# The Planck–Larkin partition function from a well with one level

**Student:** I want the internal partition function of hydrogen for a layer of the solar interior at $T$ = 10⁶ K. I take a nonrelativistic electron and proton with reduced mass $\mu$, leave out spin, and put the zero of energy at the continuum threshold. The levels are $-I/n^2$, each $n^2$-fold degenerate, with $I=\mu c^2\alpha^2/2$ = 13.60 eV and $\alpha$ the fine-structure constant. With $\beta=1/k_{\rm B}T$ I have $x=\beta I$ = 0.158. But every term of $\sum_n n^2e^{x/n^2}$ exceeds $n^2$, so the sum diverges.

**Lecturer:** Your sum counts the bound states and omits the change that the same attraction makes in the continuum. That change contains a term $-1$ and a term $-\beta I/n^2$ for each bound state. Joining them to the Boltzmann factors gives the Planck–Larkin partition function,

$$\sigma(x)=\sum_{n=1}^\infty n^2P\!\left(\frac{x}{n^2}\right),\qquad P(b)=e^b-1-b. \tag{1}$$

**Student:** That looks like striking out the two terms of the exponential that cause the trouble. Scattering states have positive energies. How can they know how many levels lie below them, let alone how deep?

**Lecturer:** The scattering phase counts the levels, and its difference from its first Born approximation gives the sum of their binding energies. We can derive both statements in closed form for a well with a single level.

## One level and its continuum

**Lecturer:** Let the relative coordinate $r$ run over a whole line, and take the model

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dr^2}+V,\qquad V=-\frac{2B}{\cosh^2\kappa r},\qquad B=\frac{\hbar^2\kappa^2}{2\mu}. \tag{2}$$

Write $y=\kappa r$. For a scattering state of wave number $k$ put $q=k/\kappa$, so that its energy is $E=Bq^2$. With $A=d/dy+\tanh y$ and $A^\dagger=-d/dy+\tanh y$, multiplying out gives

$$A^\dagger A-1=\frac HB,\qquad AA^\dagger-1=-\frac{d^2}{dy^2}.$$

The equation $A\psi=0$ has the solution $\psi=1/\cosh y$, a bound state of energy $-B$.

**Student:** Finding one bound state does not exclude a second.

**Lecturer:** If $\psi$ were a second one, $A\psi$ would be a nonzero normalisable eigenfunction of $AA^\dagger$. That operator describes a free particle and has none. The same factorisation supplies the continuum. Apply $iA^\dagger$ to a plane wave:

$$\psi_q=(q+i\tanh y)\,e^{iqy}.$$

There is no reflected wave. The amplitude changes from $q-i$ on the far left to $q+i$ on the far right, so the transmission factor is $(q+i)/(q-i)=e^{i\delta}$, with

$$\delta=2\arctan\frac1q,\qquad q>0. \tag{3}$$

I choose the branch that vanishes at infinite energy. At threshold it reaches $\delta(0)=\pi$.

## The first subtraction

**Student:** The partition function of the continuum grows with the size of the system. Which finite quantity are we calculating?

**Lecturer:** Close the line into a ring of length $L$, let $H_0$ be the Hamiltonian without the well, and define

$$Z=\lim_{L\to\infty}\left[\operatorname{Tr}e^{-\beta H}-\operatorname{Tr}e^{-\beta H_0}\right].$$

This difference enters the pressure. Take a Boltzmann gas of two species with total densities $\rho_1$ and $\rho_2$ in $d$ dimensions, in which unlike particles interact through a short-range potential and like particles do not interact. To second order in the densities, the virial expansion is

$$\beta p=\rho_1+\rho_2-\rho_1\rho_2\lambda^dZ,\qquad \lambda=\sqrt{2\pi\hbar^2\beta/\mu}. \tag{4}$$

Now count states. For $\kappa L\gg1$, periodicity requires $kL+\delta(k)=2\pi j$ with integer $j$. Each root $k>0$ stands for two states, one for each direction of travel. The left side rises from $\pi$ at $k=0$, so the roots belong to $j=1,2,\dots$ The free ring has the same pairs and, in addition, the single state $j=0$. The well has taken that state out of the continuum.

Each remaining wave number is lowered by $\delta/L$. To first order in $1/L$ this raises its Boltzmann factor by $(\delta/L)\,\beta\,(dE/dk)\,e^{-\beta E}$. An interval $dk$ holds $L\,dk/\pi$ states, so with $b=\beta B$,

$$Z=e^b-1+\frac\beta\pi\int_0^\infty\delta\,e^{-\beta E}\,dE. \tag{5}$$

**Student:** But the Beth–Uhlenbeck formula contains the derivative of the phase, and it has no $-1$:

$$Z=e^b+\frac1\pi\int_0^\infty\frac{d\delta}{dE}\,e^{-\beta E}\,dE. \tag{6}$$

**Lecturer:** Integrate it by parts. The boundary term is $-\delta(0)/\pi=-1$, and you recover (5). The relation $\delta(0)=\pi$ is Levinson's theorem for this well: the continuum loses one state in return for the bound one.

Your form is easy to evaluate. We have $d\delta/dq=-2/(1+q^2)$ and the integral

$$\int_0^\infty\frac{e^{-bq^2}}{1+q^2}\,dq=\frac\pi2\,e^b\operatorname{erfc}\sqrt b,$$

where $\operatorname{erfc}=1-\operatorname{erf}$ is the complementary error function. Therefore

$$Z=e^b-e^b\operatorname{erfc}\sqrt b=e^b\operatorname{erf}\sqrt b. \tag{7}$$

Let $B\to0$ at fixed temperature. The well disappears and $Z\to0$, whereas the bound-state term tends to 1. Without the continuum, a vanishing interaction would leave a finite correction in the pressure.

**Student:** Replacing a sum by an integral could lose part of a state at threshold, and that is the size of the effect you claim.

**Lecturer:** Then do the sum. Assume a ring with $\kappa L$ = 16 and $b$ = 2. Add the Boltzmann factors of the level $-B$ and of the first seven pairs of continuum states, and subtract the free sum over $|j|\le7$. The result is 7.053, and (7) gives 7.053.

## The second subtraction

**Student:** I accept the $-1$. For the $-b$ you will want to integrate by parts again, which needs $\int\delta\,dE$. At high energy $\delta\approx2/q$ falls as $E^{-1/2}$, so that integral diverges.

**Lecturer:** We therefore separate the part of the phase that is linear in the potential, the first Born phase. Since $\int V\,dr=-4B/\kappa$, it is

$$\delta^{(1)}=-\frac{\mu}{\hbar^2k}\int V\,dr=\frac2q.$$

Its contribution to (5) is

$$Z^{(1)}=\frac\beta\pi\int_0^\infty\delta^{(1)}e^{-\beta E}\,dE=2\sqrt{\frac b\pi}=-\frac\beta\lambda\int V\,dr. \tag{8}$$

The difference $\delta-\delta^{(1)}$ falls as $-2/(3q^3)$ and can be integrated over energy. Define

$$G(E)=-\frac1\pi\int_E^\infty\left(\delta-\delta^{(1)}\right)dE'. \tag{9}$$

With $dE=2Bq\,dq$, our phase gives

$$G=\frac{2B}{\pi}\left[(1+q^2)\arctan\frac1q-q\right].$$

To verify this, differentiate it and note that the bracket vanishes as $q\to\infty$. At $q=0$ the bracket equals $\pi/2$, so

$$G(0)=B. \tag{10}$$

This is the higher-order analogue of Levinson's theorem. The threshold value of the phase counts the level, and the area between the Born phase and the true phase, divided by $\pi$, is its binding energy.

**Student:** Then what remains of the integral in (5) is

$$\beta\int_0^\infty\frac{dG}{dE}\,e^{-\beta E}\,dE=-\beta G(0)+\beta^2\int_0^\infty Ge^{-\beta E}\,dE,$$

and the boundary term is $-b$.

**Lecturer:** Yes. Collecting the pieces gives

$$Z=P(b)+Z^{(1)}+R,\qquad R=\beta^2\int_0^\infty Ge^{-\beta E}\,dE. \tag{11}$$

The first term is the function in (1), and nothing has been discarded. Comparison with (7) and (8) puts the remainder in closed form:

$$R=1+b-2\sqrt{b/\pi}-e^b\operatorname{erfc}\sqrt b. \tag{12}$$

## What the bound part measures

**Student:** I still want to know how much of $Z$ sits in $P$.

**Lecturer:** Because $\arctan(1/q)<1/q$, the function $G$ decreases steadily from $B$ to zero. Hence $0<R<b$, and

$$0<Z-P<b+2\sqrt{b/\pi}.$$

Since $P$ grows exponentially, $P/Z\to1$ at low temperature. For numbers, assume that the model well has the binding energy $B=I$. At your temperature and two lower ones, the model gives:

| $T$ (K) | $b$ | $P$ | $Z^{(1)}$ | $R$ | $Z$ |
|---|---|---|---|---|---|
| 10⁶ | 0.158 | 0.0131 | 0.448 | 0.0371 | 0.499 |
| 10⁵ | 1.58 | 2.27 | 1.42 | 0.794 | 4.48 |
| 10⁴ | 15.8 | 7.13 × 10⁶ | 4.48 | 12.2 | 7.13 × 10⁶ |

**Student:** In the first row $P$ is 2.6 per cent of $Z$, and it is smaller than the remainder. And if I expand (12) for small $b$, I get

$$R=\frac{4b^{3/2}}{3\sqrt\pi}-\frac{b^2}{2}+\dots$$

The second term cancels the leading term $b^2/2$ of $P$. Why stop after two subtractions?

**Lecturer:** In this model the cancellation continues through every integer power of $b$, because (7) is an odd function of $\sqrt b$. Equation (11) is an identity, but calling $P$ its bound part is a convention. We will see that two is the smallest number of subtractions that makes the sum over hydrogen levels converge.

The convention drops out of the pressure. Define the density of bound pairs, to this order, by the mass-action law $\rho_{\rm b}=\rho_1\rho_2\lambda P$. Then (4) with $d=1$ reads

$$\beta p=(\rho_1-\rho_{\rm b})+(\rho_2-\rho_{\rm b})+\rho_{\rm b}-\rho_1\rho_2\lambda\,(Z-P).$$

The first three terms describe an ideal mixture of two kinds of free particle and their pairs. The last is the residual interaction. Moving a term from $P$ into $Z-P$ changes the number of pairs and leaves $p$ unchanged.

## Comparison with three dimensions

**Student:** Your well lives on a line and does not reflect. Either property might be responsible for (10).

**Lecturer:** Here is the general statement. Take a central potential that is bounded and smooth for $r\ge0$, decays exponentially, and has no bound state or resonance at zero energy. Let partial wave $l$ have $N_l$ levels with binding energies $B_{li}$, and a phase shift $\delta_l$ that vanishes at infinite energy. The Beth–Uhlenbeck formula is $Z=\sum_l(2l+1)Z_l$, where $Z_l$ has the form (6), with the phase $\delta_l$ and one Boltzmann factor for each level.

Define $G_l$ by (9), using $\delta_l$ and its first Born approximation. Under these premises, Levinson's theorem and the finite-energy sum rule of potential scattering state that

$$\delta_l(0)=\pi N_l,\qquad G_l(0)=\sum_iB_{li}. \tag{13}$$

Our two integrations by parts needed no other property of the well. They now give the boundary terms $-N_l$ and $-\beta\sum_iB_{li}$, so

$$Z_l=\sum_iP(\beta B_{li})+Z_l^{(1)}+\beta^2\int_0^\infty G_le^{-\beta E}\,dE, \tag{14}$$

where $Z_l^{(1)}$ is the energy integral in (8) taken with the Born phase of that partial wave. Equation (11) has this form with a single level.

**Student:** I would like to see the second relation in (13) hold for a radial problem.

**Lecturer:** Take $l=0$ and $V=-6B/\cosh^2\kappa r$, with $B$, $y$ and $q$ as before. Substitution shows that the reduced radial function $\tanh y/\cosh y$ is a bound state of energy $-B$, and that

$$w=\left(1+q^2+3iq\tanh y-3\tanh^2y\right)e^{iqy}$$

solves the radial equation at energy $Bq^2$. Since $w$ is real at the origin, its imaginary part is the regular solution. Far away, $w\to(q+i)(q+2i)e^{iqy}$, so

$$\delta_0=\arctan\frac1q+\arctan\frac2q.$$

The threshold value is $\pi$, corresponding to one level. The Born phase is

$$\delta_0^{(1)}=\frac6q\int_0^\infty\frac{\sin^2qy}{\cosh^2y}\,dy=\frac3q-\frac{3\pi}{\sinh\pi q}.$$

Rescaling $q$ in the calculation that led to (10) shows that a term $\arctan(a/q)-a/q$ contributes $a^2B/2$ to $G_0(0)$. Here $a=1$ and $a=2$ occur. The hyperbolic term contributes $-3B/2$, because $\int_0^\infty q\,dq/\sinh\pi q=1/4$. Altogether

$$G_0(0)=\left(\frac12+2-\frac32\right)B=B,$$

as (13) requires. The whole Born phase has to be subtracted: removing just its tail $3/q$ would give $5B/2$.

## The hydrogen limit

**Student:** The Coulomb potential violates your premises at both ends. It is singular at the origin, and its long range produces infinitely many levels.

**Lecturer:** So apply (14) to the screened and softened potential

$$V=-\frac{\alpha\hbar c\;e^{-r/D}}{r+r_0},$$

and let $D\to\infty$ and $r_0\to0$ through values that avoid zero-energy states. This potential lies above the Coulomb potential everywhere. By the min–max principle, each binding energy obeys $B_{nl}\le I/n^2$, where $n$ is the principal quantum number. A level that is not bound is assigned $B_{nl}=0$ and contributes $P(0)=0$. Using hydrogen eigenfunctions as trial functions in the same principle shows that $B_{nl}\to I/n^2$.

Now $P$ increases for positive argument, so each term is bounded by its Coulomb value. Also $\sum_{l=0}^{n-1}(2l+1)=n^2$. Provided that $\sigma$ is finite, dominated convergence gives

$$\sum_{n,l}(2l+1)\,P(\beta B_{nl})\;\longrightarrow\;\sigma(x).$$

**Student:** Then show that it is finite. With Levinson's theorem alone, each term would be $n^2(e^{x/n^2}-1)>x$, and the sum would still diverge.

**Lecturer:** That is why one subtraction is too few. With two, expand the exponential in (1). All terms are positive, so the sums may be exchanged, and the sum over $n$ gives Riemann zeta functions:

$$\sigma=\sum_{j=2}^\infty\zeta(2j-2)\,\frac{x^j}{j!}. \tag{15}$$

Each zeta value lies between 1 and $\zeta(2)=\pi^2/6$. Hence $P(x)<\sigma<(\pi^2/6)P(x)$, and $\sigma$ is finite at every positive temperature. With $\zeta(4)=\pi^4/90$, the first two terms give the high-temperature form

$$\sigma=\frac{\pi^2}{12}x^2\left[1+\frac{\pi^2}{45}x+O(x^2)\right]. \tag{16}$$

For low temperature, note that $P(b)/b^2$ is a power series with positive coefficients and so increases with $b$. For $n\ge2$ this implies $P(x/n^2)\le(16/n^4)P(x/4)$. Multiplying by $n^2$ and summing,

$$0<\sigma-P(x)<16\left(\frac{\pi^2}{6}-1\right)P\!\left(\frac x4\right). \tag{17}$$

The right side grows as $e^{x/4}$, so $\sigma/e^x\to1$ as $x\to\infty$. The ground-state Boltzmann factor is recovered.

**Student:** I could also have made my sum finite by stopping at some largest $n$. Does (1) select such a value?

**Lecturer:** It selects a crossover. A level keeps the fraction

$$f(b)=P(b)\,e^{-b}=1-(1+b)\,e^{-b}$$

of its Boltzmann factor. This fraction rises steadily from $b^2/2$ at small $b$, through 0.264 at $b=1$, towards 1 at large $b$. Level $n$ has $b=x/n^2$, so the crossover lies near

$$n_*=\sqrt{\beta I},$$

where the binding energy equals $k_{\rm B}T$. Levels with $n\ll n_*$ keep nearly their full weight. For $n\gg n_*$ the terms of (1) approach $x^2/(2n^2)$, and those beyond a large $N\gg n_*$ add up to about $x^2/(2N)$. Evaluating (15) gives:

| $T$ (K) | $x$ | $n_*$ | $\sigma$ | $\pi^2x^2/12$ | $e^x$ |
|---|---|---|---|---|---|
| 10⁶ | 0.158 | 0.397 | 0.0212 | 0.0205 | 1.17 |
| 10⁵ | 1.58 | 1.26 | 3.13 | 2.05 | 4.85 |
| 10⁴ | 15.8 | 3.97 | 7.13 × 10⁶ | 205 | 7.13 × 10⁶ |

**Student:** At my temperature $n_*$ is less than 1. A sharp cutoff there would leave no level at all.

**Lecturer:** Every level is then on the weakly bound side of the crossover, and summing $x^2/(2n^2)$ over all of them is what produces $\pi^2x^2/12$. The full sum exceeds that value by 3.6 per cent. The ground state supplies 61.9 per cent of $\sigma$, a share that tends to $6/\pi^2$ as $x\to0$.

The partition function $\sigma$, evaluated from (15), is plotted against $x$ on logarithmic axes, together with its two limiting forms. It follows $\pi^2x^2/12$ for $x\ll1$ and joins the ground-state factor $e^x$ once the binding energy $I$ is a few times $k_{\rm B}T$. The vertical line marks your layer, $x$ = 0.158, where $\sigma$ lies close to the first form and far below the second.

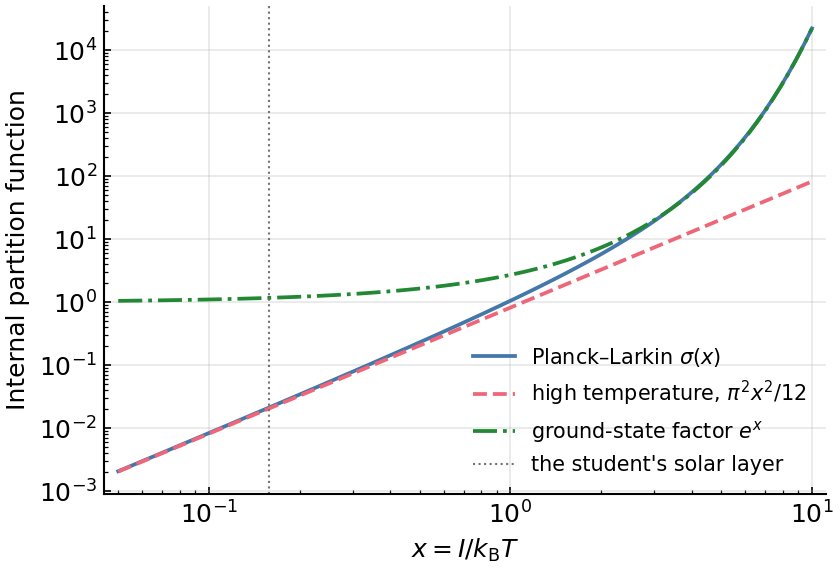

**Student:** May I now put $\sigma$ in place of $Z$ in the pressure (4)?

**Lecturer:** No: $\sigma$ is the limit of the first term of (14), summed over partial waves, and the other two terms remain. The part of $Z$ linear in the potential is $-\beta\lambda^{-3}\int V\,d^3r$, the three-dimensional form of (8). It grows as $D^2$, so the scattering part has to be evaluated with the screening retained.

What $\sigma$ fixes is the number of pairs counted as atoms. For Boltzmann statistics, to lowest order in the electron and proton densities, and in the limit of unscreened levels, the mass-action law becomes

$$\rho_{\rm H}=\rho_e\,\rho_p\,\lambda^3\sigma.$$

In this pair model at 10⁶ K, $\lambda$ = 0.0746 nm and $\sigma$ = 0.0212, so $\lambda^3\sigma$ = 8.79 × 10⁻²⁷ cm³. Keeping the ground-state factor $e^x$ instead would count 55 times as many atoms, and the residual interaction would have to change by the compensating amount to give the same pressure.